An ArF resist pixel is bright (exposed) or dark (unexposed), each with probability 1/2. It is judged by the number n of photons absorbed in it, a Poisson number of mean a if bright and b if dark, with a > b > 0. Counts of different pixels are independent. The decision threshold of lowest error probability and a bound on that probability P are

n* = (a − b)/ln(a/b),   P ≤ ½ exp(−B),   B = (√a − √b)²/2.

Problem. A calculation for square pixels of side 40 nm has kept two summaries of the count distributions. They are made for this exercise and rounded to whole numbers:

n* = 994 ± 2
B = 306 ± 1

The ± values are standard uncertainties that include the rounding; the two errors are independent. Find a and b, their uncertainties, and the absorbed energy per area in a bright pixel. The comments below fill in the steps.

① On "lowest error probability": why is a single threshold enough?

Let p_a(n) and p_b(n) be the two Poisson probabilities. Calling the count n "bright" adds ½p_b(n) to the error probability; calling it "dark" adds ½p_a(n). The total is smallest when each n receives the cheaper label, which gives

P = ½ Σ min[p_a(n), p_b(n)].

The factorials cancel in the ratio

p_a(n)/p_b(n) = exp[−(a − b)] (a/b)ⁿ.

Since a > b, this ratio rises with n. It equals 1 at n = n*, so the cheaper label is "dark" below n* and "bright" above it. A fractional n* is no obstacle: the bright counts are the integers above it. If n* is itself an integer, both labels cost the same there.

② On the bound: where do the square roots come from?

For non-negative u and v, min(u, v) ≤ √(uv). Apply this to every term of P:

Σ √[p_a(n) p_b(n)] = exp[−(a + b)/2] Σ [√(ab)]ⁿ/n!
= exp[−(a + b)/2 + √(ab)]
= exp(−B).

The factor ½ in the bound is the prior probability. The datum B is therefore minus the natural logarithm of the summed overlap, without that factor.

③ On "find a and b": how do two equations become one?

Set y = ½ ln(a/b), so that a = √(ab) e^y and b = √(ab) e^(−y). Then

n* = √(ab) sinh y / y,
B = √(ab) (cosh y − 1).

Division removes √(ab):

q = B/n* = y (cosh y − 1)/sinh y = y tanh(y/2).

For y > 0 the right side rises from 0 without limit, so each positive q has one solution y. The means follow from

a = n* y e^y / sinh y,   b = n* y e^(−y) / sinh y.

Here q = 0.3078, and the root is y = 0.8054. Hence

a = 2000.7,   b = 399.6.

④ On n*: why not put the threshold halfway between the means?

From comment ③, √(ab) = n* y/sinh y and (a + b)/2 = n* y/tanh y. For y > 0, tanh y < y < sinh y, and therefore

√(ab) < n* < (a + b)/2.

The best threshold lies above the geometric mean and below the arithmetic mean. For the inferred pixel these are 894 and 1200, with n* = 994 between them.

⑤ On the uncertainties: how does an error in the data reach a and b?

Take the logarithm of q = y tanh(y/2) and differentiate:

δq/q = (1/y + 1/sinh y) δy.

Thus δy = k δq/q, with k = y sinh y/(y + sinh y). To first order, δq/q = δB/B − δn*/n*. The logarithms of the formulas for a and b give

δa/a = δn*/n* + (1/y + 1 − coth y) δy,
δb/b = δn*/n* + (1/y − 1 − coth y) δy.

Define w_a = k(1/y + 1 − coth y) and w_b = k(1/y − 1 − coth y). Then

δa/a = (1 − w_a) δn*/n* + w_a δB/B,
δb/b = (1 − w_b) δn*/n* + w_b δB/B.

The two weights in each line add to 1, as they must: multiplying both data by a common factor multiplies both means by that factor. The values are w_a = 0.315 and w_b = −0.533. A positive error in B thus raises a and lowers b.

The mean absorbed photon numbers a and b are plotted against B, with the threshold held at n* = 994. As B grows, the two means move apart, a upward and b downward, on either side of n*. The vertical line marks the datum B = 306, where the curves give the inferred means.

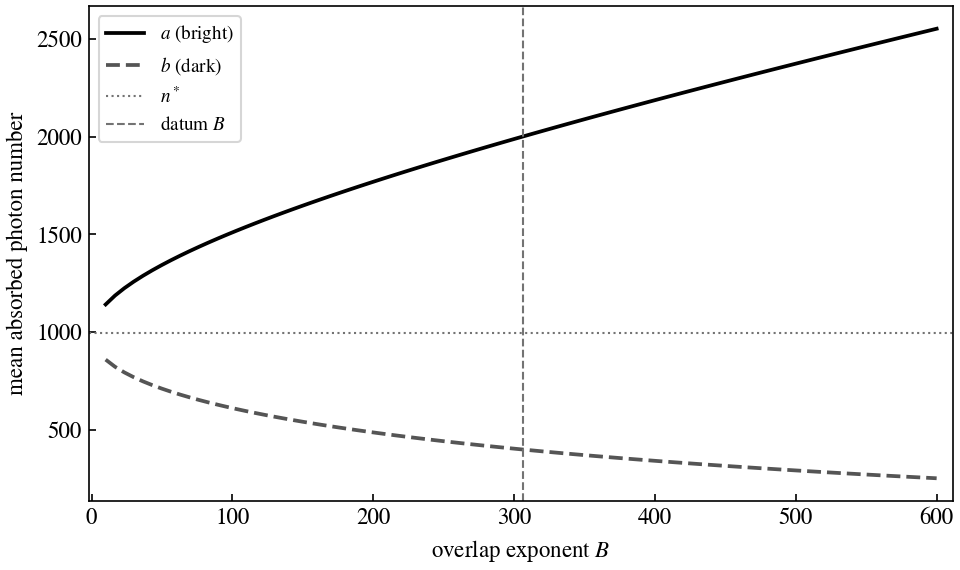

Because the data errors are independent, their contributions add in squares:

(s_a/a)² = (1 − w_a)² (s_n/n*)² + w_a² (s_B/B)²,

and likewise for b with w_b. The result is

a = 2000.7 ± 3.4,
b = 399.6 ± 1.4.

In both means the threshold datum contributes more to the uncertainty than B does.

A direct test of the linear step: solving again with B raised by its standard uncertainty moves a by 2.06, while w_a a s_B/B gives 2.06.

⑥ On combining a and b: may their uncertainties be treated as independent?

No, since both come from the same two data. Take the contrast C = (a − b)/(a + b) = tanh y. It depends on y alone, so

s_C = (k/cosh² y) √[(s_n/n*)² + (s_B/B)²].

This gives C = 0.6670 ± 0.0009. Combining s_a and s_b as if independent would give ± 0.0011, which is too large: here the errors of a and b are positively correlated, and the shared part cancels in the ratio a/b.

⑦ On "absorbed energy per area": what does a mean as a dose?

Each absorbed photon of wavelength λ brings the energy hc/λ. For a pixel of side s the absorbed energy per area is

E = a hc/(λ s²).

With λ = 193 nm, and with λ and s taken as free of error, E = 0.1287 ± 2 × 10⁻⁴ mJ/cm². This is absorbed energy; the incident dose would also require the absorbed fraction.

⑧ On the pixel side: what does B say about smaller pixels?

Keep the absorbed photon numbers per area fixed in both kinds of pixel. Then a and b scale with s², and so does B. Setting the bound equal to a chosen error probability p gives the side

s_p = s √[ln(1/(2p))/B].

For p = 10⁻⁹, s_p = 10.2 nm, with relative uncertainty s_B/(2B). For every side of at least s_p the bound guarantees P ≤ p. 

At the original side the bound itself has log₁₀(½ e^(−B)) = -133.2 ± 0.4. An absolute error in B becomes a factor in the bound: a shift of B by 1 changes it by a factor of 2.72.

⑨ Check of the answer.

The data were made from a = 2000 and b = 400. These means give n* = 994.14 and B = 305.57, which round to the stated data. Both inferred means agree with the originals within one standard uncertainty.